# The Sommerfeld expansion, derived twice and applied to doped graphene

## 1. Conventions and statement

The density and the energy of independent electrons in equilibrium are integrals of the form

$$I=\int_0^\infty H(E)\,f(E)\,dE,\qquad f(E)=\frac{1}{e^{(E-\mu)/\tau}+1},\qquad \tau=k_BT. \tag{1}$$

The energy $E$ is measured from the band edge. The chemical potential $\mu$ is the Fermi level at temperature $T$, and the symbol $E_F$ is reserved for its value at $T=0$. If $g(E)$ is the density of states, spin included, then $H=g$ gives the electron density and $H=Eg$ gives the energy density. Primes and bracketed superscripts denote derivatives with respect to energy.

We take $H$ to be independent of temperature, zero for $E<0$, integrable over every finite interval, and bounded by a power of $E$ at large $E$. We also take $\mu>0$, so that the Fermi level lies inside the band, and we require $H$ to be smooth around $\mu$ in a sense that each derivation specifies.

The Sommerfeld expansion states that, for fixed $\mu$ and a fixed number $N$ of correction terms,

$$I=\int_0^\mu H\,dE+\sum_{n=1}^{N}2\eta(2n)\,\tau^{2n}H^{(2n-1)}(\mu)+R_N,\qquad R_N=O(\tau^{2N+2}) \tag{2}$$

as $\tau\to0$. The notation $O(\tau^p)$ means bounded in magnitude by a constant times $\tau^p$ for small $\tau$. The coefficients contain the Dirichlet eta function, which for $m>1$ is related to the Riemann zeta function by

$$\eta(m)=\sum_{j=1}^\infty\frac{(-1)^{j-1}}{j^m}=\left(1-2^{1-m}\right)\zeta(m). \tag{3}$$

With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ we have $\eta(2)=\pi^2/12$ and $\eta(4)=7\pi^4/720$, so the first terms are

$$I=\int_0^\mu H\,dE+\frac{\pi^2}{6}\tau^2H'(\mu)+\frac{7\pi^4}{360}\tau^4H'''(\mu)+O(\tau^6). \tag{4}$$

## 2. Route A: counting on the real energy axis

### Subtract the zero-temperature step

At $T=0$ the occupation is a step and $I$ equals $\int_0^\mu H\,dE$. Heating at fixed $\mu$ fills states above $\mu$ and empties states below it:

$$I-\int_0^\mu H\,dE=\int_\mu^\infty Hf\,dE-\int_0^\mu H\,(1-f)\,dE.$$

The probability that a state at distance $u$ above $\mu$ is filled equals the probability that a state at distance $u$ below it is empty:

$$f(\mu+u)=1-f(\mu-u)=\frac{1}{e^{u/\tau}+1}.$$

Put $E=\mu+u$ in the first integral and $E=\mu-u$ in the second. The second can be extended to $u=\infty$, because $H$ vanishes at negative energy. The two then combine, without approximation, into

$$I-\int_0^\mu H\,dE=\int_0^\infty\frac{H(\mu+u)-H(\mu-u)}{e^{u/\tau}+1}\,du. \tag{5}$$

The thermal correction is therefore set by the part of $H$ that is odd about $\mu$.

### Expand the odd part

Suppose that $H$ has $2N+1$ continuous derivatives in a window $|E-\mu|\le\Delta$, with $0<\Delta<\mu$. Let $M$ be the largest value of $|H^{(2N+1)}|$ in that window. In the difference of the two Taylor expansions the even powers cancel and the odd powers double:

$$H(\mu+u)-H(\mu-u)=2\sum_{n=1}^{N}\frac{H^{(2n-1)}(\mu)}{(2n-1)!}\,u^{2n-1}+r(u). \tag{6}$$

This equation defines $r(u)$ for all $u>0$. Inside the window, Taylor's theorem gives $|r(u)|\le 2Mu^{2N+1}/(2N+1)!$.

### Integrate each power

For $u>0$ the occupation factor is a geometric series,

$$\frac{1}{e^{u/\tau}+1}=\sum_{j=1}^\infty(-1)^{j-1}e^{-ju/\tau}.$$

Multiplying the $j$th exponential by $u^{m-1}$ and integrating gives $(m-1)!\,(\tau/j)^m$. For $m\ge2$ the sum of these positive numbers converges, which permits integration term by term:

$$\int_0^\infty\frac{u^{m-1}}{e^{u/\tau}+1}\,du=(m-1)!\,\eta(m)\,\tau^m. \tag{7}$$

Insert (6) into (5) and use (7) with $m=2n$. The factorials cancel, and the $n$th term becomes $2\eta(2n)\tau^{2n}H^{(2n-1)}(\mu)$, as stated in (2).

### Bound the remainder

What is left is $R_N=\int_0^\infty r(u)\,(e^{u/\tau}+1)^{-1}du$, which we split at $u=\Delta$. For $u<\Delta$ we use the Taylor bound, extend the positive integrand to infinity and apply (7) with $m=2N+2$. For $u>\Delta$ we choose a fixed $\tau_0$ and note that, for $\tau\le\tau_0$, the occupation is below $e^{-\Delta/\tau}e^{-(u-\Delta)/\tau_0}$. Together these give

$$|R_N|\le 2\eta(2N+2)\,M\,\tau^{2N+2}+A\,e^{-\Delta/\tau},\qquad A=\int_\Delta^\infty|r(u)|\,e^{-(u-\Delta)/\tau_0}\,du. \tag{8}$$

The constant $A$ is finite because $H$ grows no faster than a power. The exponential falls faster than any power of $\tau$, so $R_N=O(\tau^{2N+2})$ and (2) is proved.

## 3. Route B: Laplace transform and residues

### Transform the Fermi function

This route starts from an exponential weight, for which the integral over the whole energy axis can be done in closed form. For complex $s$ with $0<\operatorname{Re}s<1/\tau$, define

$$J(s)=\int_{-\infty}^\infty e^{sE}f(E)\,dE=\tau e^{s\mu}Q,\qquad Q=\int_{-\infty}^\infty\frac{e^{bx}}{e^x+1}\,dx,$$

where $x=(E-\mu)/\tau$ and $b=s\tau$. Integrate $e^{bx}/(e^x+1)$ counterclockwise around a long rectangle whose lower side is the real axis and whose upper side is $\operatorname{Im}x=2\pi$. The short sides vanish as they recede, since $0<\operatorname{Re}b<1$. The denominator has period $2\pi i$, so the upper side contributes $-e^{2\pi ib}Q$.

The rectangle encloses one pole, at $x=i\pi$, with residue $-e^{i\pi b}$. The residue theorem gives $(1-e^{2\pi ib})Q=-2\pi i\,e^{i\pi b}$, that is, $Q=\pi/\sin\pi b$. Hence

$$J(s)=\frac{\pi\tau\,e^{s\mu}}{\sin\pi\tau s}=\frac{e^{s\mu}}{s}\,\Phi(\pi\tau s),\qquad \Phi(z)=\frac{z}{\sin z}. \tag{9}$$

### Write the integral in the transform variable

Fix a number $c$ with $0<c<1/\tau$. On the vertical line $\operatorname{Re}s=c$, the function $J$ is the Fourier transform of $e^{cE}f(E)$ and decays exponentially with $|\operatorname{Im}s|$. Fourier inversion gives $f(E)=(2\pi i)^{-1}\int J(s)e^{-sE}ds$, taken upward along that line.

Insert this into (1). The double integral converges absolutely, so its order may be exchanged:

$$I=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{h(s)\,e^{s\mu}}{s}\,\Phi(\pi\tau s)\,ds,\qquad h(s)=\int_0^\infty H(E)\,e^{-sE}\,dE. \tag{10}$$

The band structure enters through the Laplace transform $h$, and the whole temperature dependence sits in the factor $\Phi$.

### Expand the thermal factor

Dividing $z$ by the power series of the sine gives

$$\Phi(z)=1+\frac{z^2}{6}+\frac{7z^4}{360}+\dots$$

With $z=\pi\tau s$, these are the coefficients of (4), obtained here without any value of the zeta function. The general coefficient follows from the partial-fraction expansion of the cosecant, each fraction being expanded in powers of $z^2$ for $|z|<\pi$:

$$\Phi(z)=1+2\sum_{j=1}^\infty\frac{(-1)^{j-1}z^2}{j^2\pi^2-z^2}=1+\sum_{n=1}^\infty2\eta(2n)\left(\frac{z}{\pi}\right)^{2n}. \tag{11}$$

The integration line leaves the disc $|z|<\pi$, so we stop the series at $n=N$ and write the rest as $z^{2N+2}\psi(z)$. The function $\psi$ is analytic on the strip $|\operatorname{Re}z|\le\pi/2$ and tends to zero far up and down that strip. It is therefore bounded there by a constant $B$. The integration line lies in the strip when $\tau\le1/(2c)$.

### Transform back

Suppose first that $H$ has $2N+3$ continuous derivatives on the whole real axis, the band edge included, each bounded by a power of $E$. Repeated integration by parts then shows that $h$ falls at least as fast as $|s|^{-(2N+3)}$ along the line. Under the inverse Laplace transform, division by $s$ is integration and multiplication by $s$ is differentiation:

$$\frac{1}{2\pi i}\int\frac{h(s)}{s}\,e^{s\mu}ds=\int_0^\mu H\,dE,\qquad\frac{1}{2\pi i}\int s^m h(s)\,e^{s\mu}ds=H^{(m)}(\mu), \tag{12}$$

for $0\le m\le2N+1$. The leading 1 in (11) thus gives the zero-temperature integral. The term $2\eta(2n)(\tau s)^{2n}$, divided by the $s$ in (10), gives $2\eta(2n)\tau^{2n}H^{(2n-1)}(\mu)$. The rest obeys

$$|R_N|\le\frac{B\,e^{c\mu}}{2\pi}\,(\pi\tau)^{2N+2}\int|h(s)|\,|s|^{2N+1}\,|ds|.$$

The last integral converges and does not depend on $\tau$, which proves (2) for such $H$.

Now let $H$ have these derivatives for $E>0$ but a kink or step at the band edge. Multiply it by a smooth ramp that is 0 below $\mu/4$ and 1 above $\mu/2$. The product satisfies the conditions just used and has the same derivatives at $\mu$. The removed piece lies below $\mu/2$, where $1-f<e^{-\mu/2\tau}$. Its contributions to $I$ and to $\int_0^\mu H\,dE$ thus differ by at most a constant times $e^{-\mu/2\tau}$, and (2) holds again.

### Sum all residues for a power of the energy

For $H=E^p$ with integer $p\ge0$, the transform is $h=p!/s^{p+1}$. The integrand of (10) then has poles at $s=0$ and at $s=-j/\tau$, with $j=1,2,\dots$, to the left of the line. Move the line to the left, stopping midway between poles. There $|\sin\pi\tau s|=\cosh(\pi\tau\operatorname{Im}s)$, and for $\mu>0$ the factor $e^{s\mu}$ drives the shifted integral to zero. Hence $I$ is the sum of the residues.

The pole at $s=0$ yields the Sommerfeld series, which now terminates. At $s=-j/\tau$ the factor $\pi\tau/\sin\pi\tau s$ has residue $(-1)^j$, so that pole contributes $(-1)^jh(-j/\tau)\,e^{-j\mu/\tau}$. Define

$$y=\frac{\mu}{\tau},\qquad S_m(y)=\sum_{j=1}^\infty\frac{(-1)^{j-1}e^{-jy}}{j^m}=\frac{1}{(m-1)!}\int_0^\infty\frac{x^{m-1}\,dx}{e^{x+y}+1}. \tag{13}$$

The integral form follows from a geometric series. The alternating sum shows that $0<S_m<e^{-y}$, that $dS_m/dy=-S_{m-1}$, and that $S_1=\ln(1+e^{-y})$. For $p=1$ and $p=2$ the residues add up to

$$\int_0^\infty Ef\,dE=\frac{\mu^2}{2}+\frac{\pi^2}{6}\tau^2-\tau^2S_2, \tag{14}$$

$$\int_0^\infty E^2f\,dE=\frac{\mu^3}{3}+\frac{\pi^2}{3}\tau^2\mu+2\tau^3S_3. \tag{15}$$

## 4. What each route assumes

Both routes assume Fermi–Dirac occupation, a temperature-independent $H$ of at most power growth, and a Fermi level inside the band. Both take the limit $\tau\to0$ at fixed $N$. They differ in what they need beyond that.

| | Route A | Route B |
|---|---|---|
| Property of $f$ used | Symmetry of filled and empty states about $\mu$ | Complex pole and imaginary period |
| Smoothness used | $2N+1$ derivatives in a window around $\mu$ | $2N+3$ power-bounded derivatives for $E>0$ |
| Quantity expanded | The weight $H$ | The thermal factor $\Phi$ |
| Origin of $\eta(2n)$ | Moments of the occupation | Taylor coefficients of $z/\sin z$ |
| Remainder controlled by | Largest derivative in the window, and the window width | Decay of $h$ along the line |

Route A is local. It allows steps or integrable peaks in $H$ outside the window, such as the edge of another subband, and by (8) their effect is of order $e^{-\Delta/\tau}$ or smaller. The nearest such feature limits $\Delta$, and the exponential factor is small when $\tau\ll\Delta$.

Route B is global. The representation (10) needs no smoothness, but expanding it uses the behaviour of $H$ at all energies. For $H=E^p$ with integer $p\ge0$, it also delivers the exponentially small terms, as residues at the poles $s=-j/\tau$ of the thermal factor.

The routes can be checked against each other beyond the power series. For $H=E$, the numerator in (5) is $2u$ when $u<\mu$ and $2u-(u-\mu)$ when $u>\mu$. By (7), the part $2u$ gives $\pi^2\tau^2/6$. By (13), the extra part gives $-\tau^2S_2$, in agreement with (14).

Neither route assumes or proves that the infinite series converges. For $H=\sqrt E$, the ratio of term $n+1$ to term $n$ in (2) is

$$\frac{\eta(2n+2)}{\eta(2n)}\left(2n-\frac32\right)\left(2n-\frac12\right)\frac{\tau^2}{\mu^2}.$$

Since $\eta$ tends to 1 at large argument, this ratio grows without bound, and the series diverges at every $T>0$. Equation (2) is an asymptotic statement about a fixed number of terms. The remainder is exponentially small when $M=0$ in (8), as for a polynomial $H$ once all its nonzero terms are kept.

## 5. Fermi level and heat capacity at fixed density

Let the electron density $n_s$ be fixed, and let $g(E_F)>0$. Assume that $g$ has four continuous derivatives near $E_F$, and that $g$ and $g'$ meet the integrability and growth conditions of Section 1, with $g$ the integral of $g'$ inside the band.

### Fermi level

At zero temperature $n_s=\int_0^{E_F}g\,dE$. Equating this to (2) with $H=g$ and $N=1$ gives

$$\int_{E_F}^{\mu}g\,dE+\frac{\pi^2}{6}\tau^2g'(\mu)=O(\tau^4).$$

It follows that $\mu-E_F$ is of order $\tau^2$. Replacing the integral by $(\mu-E_F)g(E_F)$, and $g'(\mu)$ by $g'(E_F)$, changes the equation by $O(\tau^4)$. Therefore

$$\mu=E_F-\frac{\pi^2}{6}(k_BT)^2\,\frac{g'(E_F)}{g(E_F)}+O(T^4). \tag{16}$$

If the density of states rises with energy, heating at fixed $\mu$ would add more electrons above $\mu$ than it removes below. The Fermi level falls to keep the density constant.

### Heat capacity

The electronic heat capacity is $C=dU/dT$ at fixed density, where $U=\int Egf\,dE$. To avoid differentiating a remainder, we differentiate $f$ first and expand afterwards. Define the moments

$$L_m=\int g(E)\,(E-\mu)^m\left(-f'\right)dE.$$

The total temperature derivative of the occupation is $df/dT=(-f')\,[(E-\mu)/T+d\mu/dT]$. The condition $dn_s/dT=0$ then reads $d\mu/dT=-L_1/(TL_0)$. The same condition allows $E$ to be replaced by $E-\mu$ in $dU/dT$, which gives

$$C=\frac{L_2}{T}+L_1\frac{d\mu}{dT}=\frac1T\left(L_2-\frac{L_1^2}{L_0}\right). \tag{17}$$

With $G=g\,(E-\mu)^m$, integration by parts gives $L_m=G(0)f(0)+\int_0^\infty G'f\,dE$. Here $f(0)$ differs from 1 by less than $e^{-\mu/\tau}$. Applying (2) to $H=G'$ yields $L_m=G(\mu)+(\pi^2/6)\tau^2G''(\mu)+O(\tau^4)$, so that

$$L_0=g(\mu)+O(\tau^2),\quad L_1=\frac{\pi^2}{3}\tau^2g'(\mu)+O(\tau^4),\quad L_2=\frac{\pi^2}{3}\tau^2g(\mu)+O(\tau^4).$$

The term $L_1^2/L_0$ is of order $\tau^4$, and so is the change in $L_2$ when $\mu$ is replaced by $E_F$. Hence

$$C=\frac{\pi^2}{3}k_B^2\,T\,g(E_F)+O(T^3). \tag{18}$$

We call the leading term $C_1$.

## 6. A doped graphene channel

### The model

We model graphene as a uniform sheet of independent electrons in two unbounded conical bands, $E=\pm\hbar vk$, where $k$ is the magnitude of the wave vector. Energy is measured from the point where the cones meet. We assume a fourfold degeneracy from spin and valley, and an assumed, temperature-independent velocity $v$ = 10⁶ m/s. All numbers below belong to this model. The net density, electrons minus holes, is held at $n_s$ = 10¹² cm⁻².

A disc of radius $k$ holds $4\pi k^2/(2\pi)^2=k^2/\pi$ states per unit area. Differentiating with respect to energy gives

$$g(E)=\gamma|E|,\qquad\gamma=\frac{2}{\pi\hbar^2v^2},\qquad E_F=\sqrt{\frac{2n_s}{\gamma}}=\hbar v\sqrt{\pi n_s}. \tag{19}$$

Thus $E_F$ = 116.7 meV, $E_F/k_B$ = 1354 K, and $g(E_F)$ = 1.71 × 10¹³ eV⁻¹ cm⁻².

### Both bands in closed form

The conduction band is covered by (14) and (15), multiplied by $\gamma$. A valence state at energy $-E$ is empty with probability $1/(e^{(E+\mu)/\tau}+1)$. By (13), the hole density is $\gamma\tau^2S_2$. Each hole raises the energy by $E$ relative to the filled valence band, so the holes carry the energy density $2\gamma\tau^3S_3$. Subtracting the hole density and adding the hole energy gives

$$n_s=\gamma\left[\frac{\mu^2}{2}+\frac{\pi^2}{6}\tau^2-2\tau^2S_2\right], \tag{20}$$

$$U=\gamma\left[\frac{\mu^3}{3}+\frac{\pi^2}{3}\tau^2\mu+4\tau^3S_3\right]. \tag{21}$$

The holes add exponentially small terms and leave the power series unchanged. Equations (16) and (18) therefore apply, with $g'/g=1/E_F$ and $C_1=(\pi^2/3)k_B^2T\gamma E_F$.

### Power corrections

Drop the $S_m$ terms, mark the results with a subscript $p$, and abbreviate $a=\pi^2\tau^2/(3E_F^2)$. For $a<1$, equation (20) is solved by

$$\mu_p=E_F\sqrt{1-a}=E_F\left[1-\frac{\pi^2}{6}\frac{\tau^2}{E_F^2}-\frac{\pi^4}{72}\frac{\tau^4}{E_F^4}-\dots\right]. \tag{22}$$

Equation (21) becomes $U_p=(\gamma E_F^3/3)(1+2a)\sqrt{1-a}$. Differentiating with $da/dT=2a/T$ gives

$$C_p=C_1\,\frac{1-2a}{\sqrt{1-a}}=C_1\left[1-\frac{\pi^2}{2}\frac{\tau^2}{E_F^2}-\dots\right]. \tag{23}$$

The leading terms reproduce (16) and (18). Although the series for $n_s$ and $U$ terminate at fixed $\mu$, solving for $\mu$ at fixed density generates further powers of $T$. The errors of (16) and (18) are thus power laws even for a linear density of states. The first correction in (23) reaches 1 % of $C_1$ at 61 K, a temperature that scales as $\sqrt{n_s}$.

### Exponential terms and numbers

The full model result follows by solving (20) numerically for $\mu$ and evaluating (17) with the moments taken over both bands. From the form of $f$, these moments are $L_0=\partial n_s/\partial\mu$, $L_1=\tau\,\partial n_s/\partial\tau$ and $L_2=\tau\,\partial U/\partial\tau-\mu L_1$, with $\mu$ and $\tau$ as independent variables. Differentiating (20) and (21) gives

$$\begin{aligned}L_0&=\gamma\tau\,\left[y+2S_1\right],\\ L_1&=\gamma\tau^2\left[\frac{\pi^2}{3}-4S_2-2yS_1\right],\\ L_2&=\gamma\tau^3\left[\frac{\pi^2}{3}y+12S_3+8yS_2+2y^2S_1\right].\end{aligned} \tag{24}$$

The first table compares the three expressions for the Fermi level.

| $T$ (K) | $k_BT/E_F$ | $\mu$ from (16) (meV) | $\mu_p$ from (22) (meV) | $\mu$ from (20) (meV) |
|---|---|---|---|---|
| 50 | 0.0369 | 116.40 | 116.40 | 116.40 |
| 100 | 0.0739 | 115.62 | 115.61 | 115.61 |
| 200 | 0.148 | 112.48 | 112.40 | 112.41 |
| 300 | 0.222 | 107.24 | 106.83 | 107.03 |

The second does the same for the electronic heat capacity per unit area.

| $T$ (K) | $C_1$ (J m⁻² K⁻¹) | $C_p/C_1$ from (23) | $C/C_1$ from (17) and (24) |
|---|---|---|---|
| 50 | 3.36 × 10⁻⁸ | 0.993 | 0.993 |
| 100 | 6.71 × 10⁻⁸ | 0.973 | 0.973 |
| 200 | 1.34 × 10⁻⁷ | 0.889 | 0.900 |
| 300 | 2.01 × 10⁻⁷ | 0.739 | 0.847 |

At 300 K the Fermi level lies 9.64 meV below $E_F$, and the two-term formula (16) overestimates it by 0.22 meV. The relative error of the heat capacity is larger: $C_1$ is 18 % too high, while $C_p$, which contains every power correction, is 13 % too low.

The difference between $C_p$ and $C$ comes from the exponential terms. At this temperature $e^{-y}$ is 0.0159, but in $L_2$ it is multiplied by $2y^2+8y+12$, which equals 79.4. The $S_m$ terms consequently add 9.2 % to the Sommerfeld term $\pi^2y/3$. Dropping them from $L_2$ requires $(2y^2+8y+12)\,e^{-y}\ll\pi^2y/3$.

A minimum near room temperature appears in the full ratio $C/C_1$, whereas $C_p/C_1$ and the first correction in (23) keep falling. The plot shows all three against temperature at fixed $n_s$ = 10¹² cm⁻² and $v$ = 10⁶ m/s. They nearly coincide up to about 100 K, but the upturn comes from the exponential terms, and summing every power correction does not reproduce it.

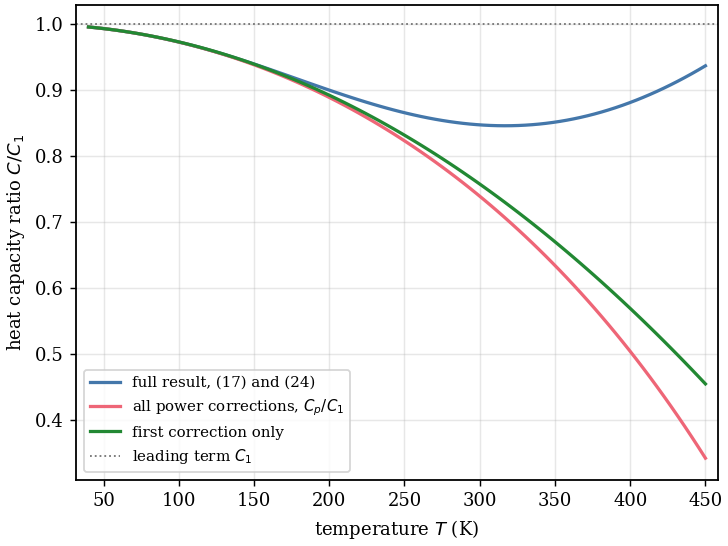

### The neutral sheet

At $n_s=0$, symmetry between the bands fixes $\mu=0$. The Fermi level then sits on the kink of $\gamma|E|$, and the smoothness premise of both routes fails. Equations (24) extend to $y=0$ by continuity, with $S_m=\eta(m)$. They give $L_1=0$ and $L_2=12\eta(3)\gamma\tau^3$, so that

$$C=9\,\zeta(3)\,\gamma\,k_B^3\,T^2.$$

The electronic heat capacity of the model is thus quadratic in temperature at neutrality, and linear in temperature in the doped sheet when $k_BT\ll E_F$.